\section*{Colour contrast of a Bayer mosaic: response to changes in cross-talk}

\subsection*{Model}

An unbounded square array of pitch $p$ carries the Bayer cell
\begin{equation}
\begin{pmatrix} R & G_r\\ G_b & B \end{pmatrix},
\end{equation}
with rows along $x$ and columns along $y$. The field is flat: all pixels at the same site of the cell receive the same light. The vector $s=(R,G_r,G_b,B)^T$ holds the mean photoelectron counts per pixel without cross-talk; primes mark the counts with it. No colour gains are applied, and ``white'' means four equal counts.

Premises:
\begin{enumerate}
\item[(i)] The response is linear. Light that leaves a pixel is collected by the receiving pixel, so no signal is lost.
\item[(ii)] Full-depth trenches block the exchange of carriers. The leak is optical, and a photon changes pixel at most once.
\item[(iii)] Light is uniform over a pixel. Light arriving within a distance $w<p/2$ of a trench wall crosses that wall with probability $t\le 1/2$. Both $w$ and $t$ are assumed independent of pitch and colour.
\end{enumerate}
The strip along one wall has area $wp$, so each of the four nearest neighbours receives the fraction
\begin{equation}\label{eq:c}
c=t\,\frac{wp}{p^2}=\frac{tw}{p}.
\end{equation}
We take $0<c<1/8$. The baseline is $p=0.7\,\mu$m and $c=0.01$, which in this model means $tw=7$ nm.

\subsection*{Question}

A test field has $R=1000$, $G_r=G_b=400$ and $B=200$ electrons. Predict the sign and size of the response of its colour contrasts to each change below, made singly from the baseline.
\begin{enumerate}
\item The wall transmission $t$ doubles.
\item The pitch shrinks to $0.56\,\mu$m.
\item Each filter covers a block of $2\times2$ pixels.
\item The leak becomes $c+e$ to the right and $c-e$ to the left, with $e=0.005$.
\item The leak becomes $c+e$ to each row neighbour and $c-e$ to each column neighbour, with the same $e$.
\item An added fraction $d=0.0025$ goes to each diagonal neighbour.
\item Light behind the red filter leaks $a=0.02$ per neighbour instead of $c$.
\end{enumerate}

\subsection*{Baseline}

Let $X$ exchange the sites within each row ($R\leftrightarrow G_r$, $G_b\leftrightarrow B$) and $Y$ those within each column ($R\leftrightarrow G_b$, $G_r\leftrightarrow B$). A pixel keeps $1-4c$ of its light and receives from two row neighbours and two column neighbours:
\begin{equation}\label{eq:M}
s'=Ms,\qquad M=(1-4c)I+2c\,(X+Y).
\end{equation}
Since $X^2=Y^2=I$ and $XY=YX$, the two exchanges have common eigenvectors, with eigenvalues $\xi=\pm1$ and $\eta=\pm1$. On these, $M$ has the eigenvalue $\lambda=1-4c+2c(\xi+\eta)$:
\begin{equation}\label{eq:modes}
\begin{aligned}
v_0&=(1,1,1,1)^T, & \lambda_0&=1 && \text{(white)},\\
v_x&=(1,-1,1,-1)^T, & \lambda_x&=1-4c && \text{(stripes, }\xi=-1),\\
v_y&=(1,1,-1,-1)^T, & \lambda_y&=1-4c && \text{(stripes, }\eta=-1),\\
v_m&=(1,-1,-1,1)^T, & \lambda_m&=1-8c && \text{(checkerboard)}.
\end{aligned}
\end{equation}
Define the mean $W$, the red--blue difference $D$, the green split $\Delta$ and the magenta--green difference $Q$:
\begin{equation}\label{eq:def}
\begin{aligned}
W&=\tfrac14\,v_0\cdot s=\tfrac14(R+G_r+G_b+B),\\
D&=\tfrac12(v_x+v_y)\cdot s=R-B,\\
\Delta&=\tfrac12(v_y-v_x)\cdot s=G_r-G_b,\\
Q&=\tfrac12\,v_m\cdot s=\tfrac12(R+B)-\tfrac12(G_r+G_b).
\end{aligned}
\end{equation}
$M$ is symmetric, so each projection is multiplied by its own eigenvalue:
\begin{equation}\label{eq:result}
W'=W,\quad D'=(1-4c)D,\quad \Delta'=(1-4c)\Delta,\quad Q'=(1-8c)Q.
\end{equation}
Because $W$ is preserved, the contrasts $D/W$ and $Q/W$ change by the same factors as $D$ and $Q$. Equal greens stay equal, and for $G_r=G_b=G$ the mixing reduces to
\begin{equation}\label{eq:M3}
\begin{pmatrix}R'\\G'\\B'\end{pmatrix}=
\begin{pmatrix}1-4c&4c&0\\2c&1-4c&2c\\0&4c&1-4c\end{pmatrix}
\begin{pmatrix}R\\G\\B\end{pmatrix}.
\end{equation}
Its eigenvalues are $1$, $1-4c$ and $1-8c$, for $(1,1,1)$, $(1,0,-1)$ and $(1,-1,1)$. The bound $c<1/8$ keeps all three positive.

\paragraph{Counting rule.} Let every pixel have the same leak pattern. In a mode of \eqref{eq:modes}, exchange between pixels of equal sign changes nothing. A fraction $f$ sent to the opposite sign costs $2f$: $f$ is lost, and $f$ of the wrong sign comes in. Hence
\begin{equation}\label{eq:rule}
\lambda=1-2f_{\mathrm{opp}},
\end{equation}
where $f_{\mathrm{opp}}$ is the total fraction sent to pixels of opposite sign. Stripes have two such nearest neighbours and the checkerboard has four, which reproduces \eqref{eq:modes}.

\paragraph{Noise cost of correction.} Take Poisson photon arrivals, independent routing of the photons, and no other noise. The pixel counts are then independent Poisson variables, and a white field of $N$ electrons per pixel has covariance $NI$. Applying $M^{-1}$ to the four counts of a cell restores the means and gives covariance $NM^{-2}$. The normalised eigenvectors have entries $\pm1/2$, so each restored count has standard deviation $g\sqrt N$, with
\begin{equation}\label{eq:g}
g=\frac12\left(1+\lambda_x^{-2}+\lambda_y^{-2}+\lambda_m^{-2}\right)^{1/2}.
\end{equation}
With \eqref{eq:modes}, $g=1+4c+O(c^2)$.

\paragraph{Numbers.} At the baseline $\lambda_x=\lambda_y=0.960$, $\lambda_m=0.920$ and $g=1.0430$. The test field goes from $D=800$, $Q=200$ to $D'=768$, $Q'=184$ electrons. The responses below are measured from these primed values.

\subsection*{1. Wall transmission doubled}

\emph{Reasoning.} By \eqref{eq:c}, $c$ doubles. Each loss $1-\lambda$ is proportional to $c$ and doubles too. Both contrasts fall, and the checkerboard eigenvalue drops twice as far as the stripe eigenvalues. To first order the excess noise $g-1$ doubles.

\emph{Calculation.} Replace $c$ by $2c$ in \eqref{eq:result}:
\begin{equation}
\frac{\delta D'}{D'}=-\frac{4c}{1-4c},\qquad
\frac{\delta Q'}{Q'}=-\frac{8c}{1-8c}.
\end{equation}
The eigenvalues become $0.920$ and $0.840$. Red--blue contrast falls by 4.17\% and magenta--green contrast by 8.70\%. The noise gain is $g=1.0932$. Its excess grows by a factor $2.17$, more than the first-order factor 2.

\subsection*{2. Smaller pitch}

\emph{Reasoning.} The leaking strip scales as $p$ and the pixel area as $p^2$. At fixed $t$ and $w$ the losses therefore scale as $1/p$. Both contrasts fall, with each loss multiplied by the ratio of old to new pitch, $1.25$.

\emph{Calculation.} At the new pitch $p_2$,
\begin{equation}
c_2=c\,\frac{p}{p_2},\qquad \lambda_x=\lambda_y=1-4c_2,\qquad \lambda_m=1-8c_2 .
\end{equation}
This gives $c_2=0.0125$ and eigenvalues $0.950$ and $0.900$. The contrasts fall by 1.04\% and 2.17\%, and $g=1.0548$. Multiplying $t$ by $0.800$ would restore the baseline matrix.

At fixed exposure per unit area, $N\propto p^2$. The relative noise $g/\sqrt N$ of a restored count then grows by a factor $1.264$. Of this, $1.250$ comes from the smaller area and $1.011$ from the added cross-talk.

\subsection*{3. One filter over four pixels}

\emph{Reasoning.} Each pixel of a $2\times2$ block has two nearest neighbours inside the block and two outside. Exchange inside the block has no effect in a flat field. The leak between different filters is halved, so both losses halve and both contrasts rise.

\emph{Calculation.} Let $s$ now label the four blocks. Every pixel has one row neighbour and one column neighbour in another block, so
\begin{equation}
M=(1-2c)I+c\,(X+Y),\qquad \lambda_x=\lambda_y=1-2c,\qquad \lambda_m=1-4c .
\end{equation}
The eigenvalues are $0.980$ and $0.960$, and the contrasts rise by 2.08\% and 4.35\%. Correcting sets of four pixels, one from each block, gives $g=1.0207$. By \eqref{eq:c}, this matrix is that of a plain Bayer mosaic of pitch $2p$.

How much colour contrast survives as the pitch shrinks, and how much do the filter blocks recover? The plot shows the retained fractions $D'/D$ and $Q'/Q$ against $p$ at fixed $tw=7$ nm, for the plain mosaic and for $2\times2$ blocks. Every loss scales as $1/p$ and the blocks halve it, so magenta--green contrast with blocks follows the same curve, $1-4c$, as red--blue contrast in the plain mosaic.

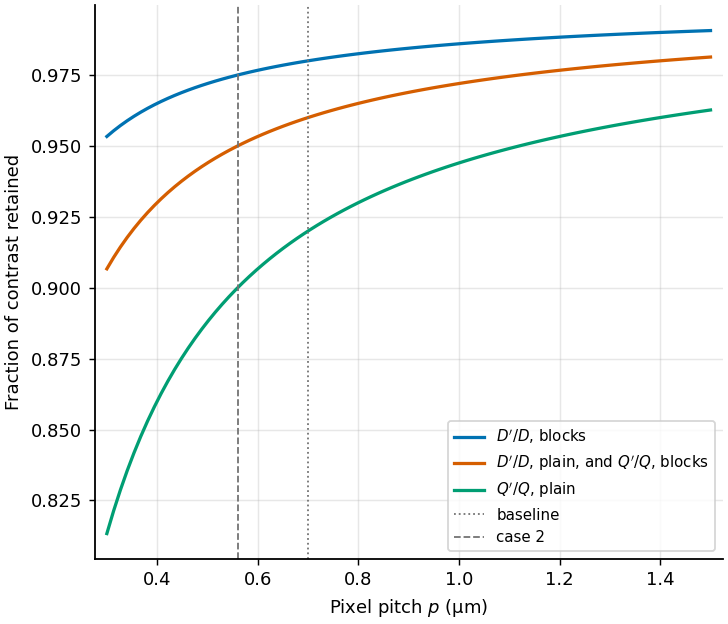

\subsection*{4. More leak to the right, less to the left}

\emph{Reasoning.} The left and right neighbours of a pixel belong to the same site of the cell. They have the same sign in every mode, so $f_{\mathrm{opp}}$ in \eqref{eq:rule} depends on the sum of the two fractions. The sum is unchanged, and the response is zero.

\emph{Calculation.} For $|e|\le c$,
\begin{equation}
M=(1-4c)I+\left[(c+e)+(c-e)\right]X+2cY ,
\end{equation}
which is \eqref{eq:M}. The mean counts in a flat field therefore carry no information on $e$. The light of a single illuminated pixel does respond: its centroid, taken over pixel centres, moves to the right by $(c+e)p-(c-e)p=2ep=7$ nm.

\subsection*{5. More leak along rows, less along columns}

\emph{Reasoning.} The total leak is fixed, so the checkerboard eigenvalue is unchanged. Red and blue exchange with the two greens, whose inputs are equal, so $D'$ is unchanged too. But $G_r$ has red row neighbours and blue column neighbours, and $G_b$ has the reverse. For $R>B$, $G_r$ gains and $G_b$ loses. A green split appears, proportional to $e(R-B)$.

\emph{Calculation.} The matrix is
\begin{equation}
M=(1-4c)I+2(c+e)X+2(c-e)Y .
\end{equation}
The eigenvectors of \eqref{eq:modes} remain, with
\begin{equation}
\lambda_x=1-4c-4e,\qquad \lambda_y=1-4c+4e,\qquad \lambda_m=1-8c .
\end{equation}
From \eqref{eq:def}, $v_x\cdot s=D-\Delta$ and $v_y\cdot s=D+\Delta$. Multiply each by its eigenvalue and recombine:
\begin{equation}
D'=(1-4c)D+4e\Delta,\qquad \Delta'=(1-4c)\Delta+4eD .
\end{equation}
The stripe eigenvalues separate to $\lambda_x=0.940$ and $\lambda_y=0.980$. The test field has $\Delta=0$, so $D'$ keeps its baseline value, while $\Delta'=16$ electrons. This is 3.92\% of the mean green count of $408$ electrons.

The gain \eqref{eq:g} is even in $e$, and $\lambda^{-2}$ is convex for $\lambda>0$. The noise therefore rises, at second order in $e$: $g=1.0434$, against $1.0430$.

\subsection*{6. Added diagonal leak}

\emph{Reasoning.} Diagonal exchange couples red to blue and green to green. In the checkerboard, diagonal neighbours have equal sign, so magenta--green contrast does not respond. In either stripe mode all four have the opposite sign. By \eqref{eq:rule} the stripe eigenvalues drop by $8d$, and red--blue contrast falls.

\emph{Calculation.} A diagonal step is $XY$, and the pixel now keeps $1-4c-4d$:
\begin{equation}
M=(1-4c-4d)I+2c\,(X+Y)+4d\,XY .
\end{equation}
Inserting $\xi,\eta=\pm1$ gives
\begin{equation}
\lambda_0=1,\qquad \lambda_x=\lambda_y=1-4c-8d,\qquad \lambda_m=1-8c .
\end{equation}
The stripe eigenvalues become $0.940$, red--blue contrast falls by 2.08\%, and $g=1.0542$. The stripe and checkerboard eigenvalues meet at $d=c/2=0.00500$. For larger $d$, red--blue contrast is the more strongly reduced of the two.

\subsection*{7. Stronger leak of red light}

\emph{Reasoning.} The pixels no longer share one leak pattern, so \eqref{eq:rule} does not apply; count the extra flow instead. Each red pixel loses a further $4(a-c)R$. Each green has two red neighbours and gains $2(a-c)R$. Blue has no red nearest neighbour and is unaffected. Both $D'$ and $Q'$ fall, by an amount set by $R$ itself, so a white field acquires colour.

\emph{Calculation.} With $M$ from \eqref{eq:M},
\begin{equation}
s'=Ms+(a-c)R\,(-4,2,2,0)^T .
\end{equation}
Projecting with \eqref{eq:def} gives $W'=W$, $\Delta'=(1-4c)\Delta$ and
\begin{equation}
D'=(1-4c)D-4(a-c)R,\qquad Q'=(1-8c)Q-4(a-c)R .
\end{equation}
In the test field both differences drop by a further $40$ electrons. In a white field red falls by 4\%, green rises by 2\% and blue stays fixed.

The first column of the matrix in \eqref{eq:M3} becomes $(1-4a,\,2a,\,0)^T$. With $\mu=1-\lambda$, the characteristic equation is
\begin{equation}
\mu\left[\mu^2-(4a+8c)\mu+8c(3a+c)\right]=0 ,
\end{equation}
so that
\begin{equation}
\lambda=1,\qquad \lambda_\pm=1-2a-4c\pm2\sqrt{(a-c)^2+c^2}.
\end{equation}
For $a=c$ these return to $1$, $1-4c$ and $1-8c$. Here $\lambda_+=0.948$ and $\lambda_-=0.892$, each below its baseline value. The eigenvalue 1 survives because the total signal is conserved. Its eigenvector is now $(R,G,B)\propto(c/a,1,1)$: the field in which equal amounts of light cross each wall in the two directions.

\subsection*{Responses of the test field}

Counts are in electrons, and percentage changes are relative to the baseline. In every row $W'=W=500$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $D'$ & change (\%) & $Q'$ & change (\%) & $\Delta'$\\
\hline
Baseline & $768$ & -- & $184$ & -- & $0$\\
1. Transmission doubled & $736$ & $-4.17$ & $168$ & $-8.70$ & $0$\\
2. Smaller pitch & $760$ & $-1.04$ & $180$ & $-2.17$ & $0$\\
3. Filter blocks & $784$ & $+2.08$ & $192$ & $+4.35$ & $0$\\
4. Right against left & $768$ & $0$ & $184$ & $0$ & $0$\\
5. Rows against columns & $768$ & $0$ & $184$ & $0$ & $16$\\
6. Diagonal leak & $752$ & $-2.08$ & $184$ & $0$ & $0$\\
7. Stronger red leak & $728$ & $-5.21$ & $144$ & $-21.7$ & $0$\\
\hline
\end{tabular}
\end{center}